# Cutoff limit on O⁺ current density from a 5.8 GHz source

## Problem

A microwave ion source runs at $f$ = 5.8 GHz and delivers O⁺ through an extraction slit. Its plasma density stays at or below the cutoff density everywhere. Find:

1. the cutoff density $n_c$;
2. the upper bound $J_{\max}$ on the O⁺ current density;
3. the corresponding bound on the current through the slit;
4. whether a target of 30 mA/cm² is compatible with this bound and, if not, the lowest frequency that admits it at the same electron temperature.

**Data**

| Quantity | Value |
|---|---|
| Microwave frequency $f$ | 5.8 GHz |
| O⁺ mass $M$ | 15.999 amu |
| Electron temperature $k_BT_e$ (assumed) | 5 eV |
| Slit width | 2 mm |
| Slit length | 40 mm |
| Target current density $J_t$ | 30 mA/cm² |

**Model**

- The wave is transverse and of small amplitude. The plasma is either unmagnetised or carries an ordinary wave, whose electric field lies along the static magnetic field and which travels perpendicular to it.
- For the wave, electrons are cold and collisionless, and ions are immobile.
- For extraction, the plasma is steady and quasi-neutral, with O⁺ as its only ion species. Electrons follow the Boltzmann relation at uniform $T_e$.
- Ions are born at rest and gain energy from the static potential alone. Collisions can only remove energy from them.
- The emitting plasma surface is flat and has the area of the slit.

Here $e>0$ is the elementary charge, $m_e$ the electron mass and $\omega=2\pi f$.

## Solution

### Step 1: Cutoff density

Let the fields vary as $e^{i(kz-\omega t)}$. The linearised electron equation of motion is

$$-i\omega m_e v=-eE .$$

It also holds for the ordinary wave, because $v$ is parallel to the static magnetic field and the magnetic force vanishes. The electron current density is therefore

$$j=-nev=\frac{i n e^2}{m_e\omega}E .$$

Faraday's and Ampère's laws combine to

$$k^2E=\frac{\omega^2}{c^2}E+i\omega\mu_0 j .$$

Inserting $j$ and using $\mu_0=1/(\varepsilon_0c^2)$ gives

$$k^2c^2=\omega^2-\frac{ne^2}{\varepsilon_0m_e}.$$

The wave propagates when $k^2>0$ and is evanescent when $k^2<0$. The boundary $k=0$ defines the cutoff density:

$$n_c=\frac{\varepsilon_0m_e\omega^2}{e^2}=\frac{4\pi^2\varepsilon_0m_ef^2}{e^2}.$$

The inputs in SI units are:

- $\omega$ = 3.64 × 10¹⁰ s⁻¹
- $\varepsilon_0$ = 8.85 × 10⁻¹² A² s⁴ kg⁻¹ m⁻³
- $m_e$ = 9.11 × 10⁻³¹ kg
- $e$ = 1.60 × 10⁻¹⁹ A s

The units reduce as

$$\frac{(\mathrm{A^2\,s^4\,kg^{-1}\,m^{-3}})(\mathrm{kg})(\mathrm{s^{-2}})}{\mathrm{A^2\,s^2}}=\mathrm{m^{-3}},$$

so $n_c$ = 4.17 × 10¹⁷ m⁻³ = 4.17 × 10¹¹ cm⁻³.

### Step 2: Bound on the ion current density

Set the potential $\phi=0$ where the density has its maximum $n_0$. With $w=-e\phi/(k_BT_e)$, the Boltzmann relation reads

$$n=n_0e^{-w},\qquad w\ge0 .$$

No ion is born at a potential above zero. Energy conservation therefore limits its speed $u$ at potential $\phi$:

$$\tfrac12Mu^2\le-e\phi=wk_BT_e .$$

With the Bohm speed $u_B=\sqrt{k_BT_e/M}$, this becomes $u\le u_B\sqrt{2w}$. The mean velocity through the emitting surface obeys the same limit, so

$$J\le en_0u_B\,\sqrt{2w}\,e^{-w}.$$

The logarithmic derivative of $\sqrt{2w}\,e^{-w}$ is $1/(2w)-1$. It is positive below $w=1/2$ and negative above, so the maximum lies at $w=1/2$ and equals $e^{-1/2}$ = 0.607 (here $e$ is the base of natural logarithms). Since $n_0\le n_c$,

$$J\le J_{\max}=\exp(-1/2)\,e\,n_cu_B .$$

For O⁺, $k_BT_e$ = 8.01 × 10⁻¹⁹ J and $M$ = 2.66 × 10⁻²⁶ kg. Because $\mathrm{J/kg=m^2/s^2}$, the Bohm speed is $u_B$ = 5490 m/s.

The product has units $(\mathrm{A\,s})(\mathrm{m^{-3}})(\mathrm{m\,s^{-1}})=\mathrm{A\,m^{-2}}$, which gives

**$J_{\max}$ = 223 A/m² = 22.3 mA/cm².**

### Step 3: Bound on the slit current

The slit area is $A$ = 2 mm × 40 mm = 0.800 cm². Hence

**$I_{\max}=J_{\max}A$ = 17.8 mA.**

### Step 4: Target current density

The target of 30 mA/cm² exceeds $J_{\max}$, so this model excludes it at 5.8 GHz and 5 eV.

At fixed $T_e$ and $M$, $u_B$ is fixed and $n_c\propto f^2$. The bound, rather than the actual current density, therefore scales as $f^2$. Setting the bound equal to the target gives

$$f_{\min}=f\sqrt{\frac{J_t}{J_{\max}}}.$$

The ratio under the root is dimensionless, so $f_{\min}$ carries the unit of $f$:

**$f_{\min}$ = 6.73 GHz.**

At the same electron temperature, a frequency of at least $f_{\min}$ is a necessary condition for the target.

The microwave frequency $f$ is varied in the plot of the bound $J_{\max}$ for O⁺, with $k_BT_e$ held at 5 eV. The bound rises with frequency: it lies below the target of 30 mA/cm² at 5.8 GHz and reaches it at $f_{\min}$ = 6.73 GHz.

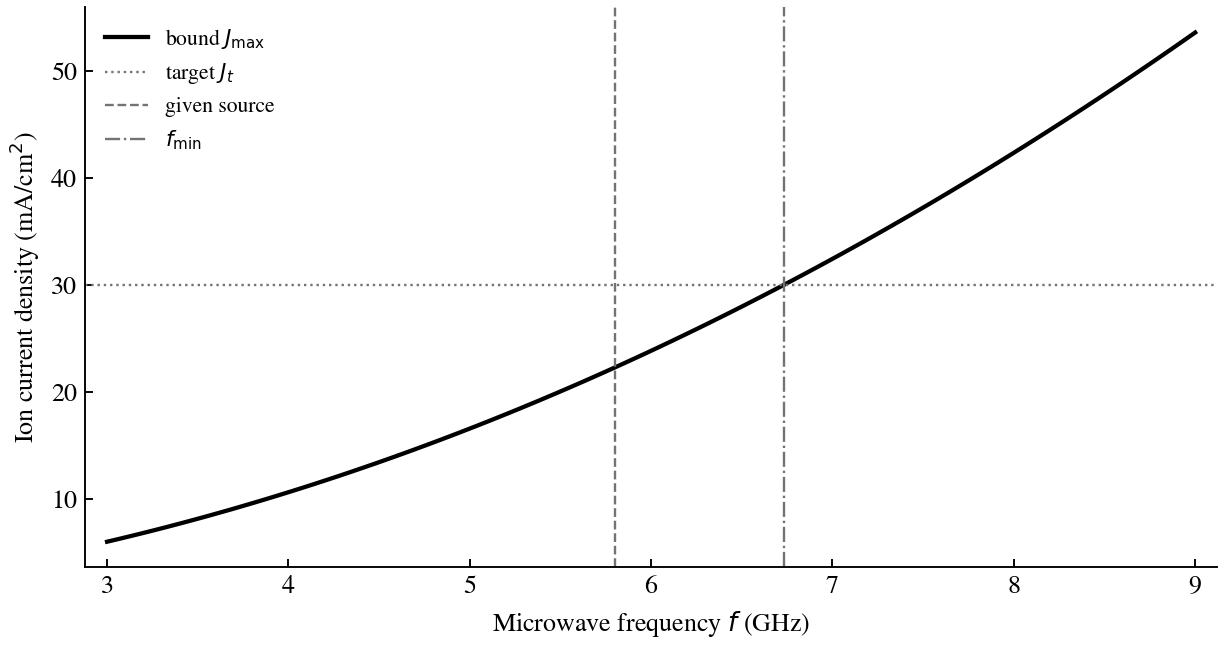

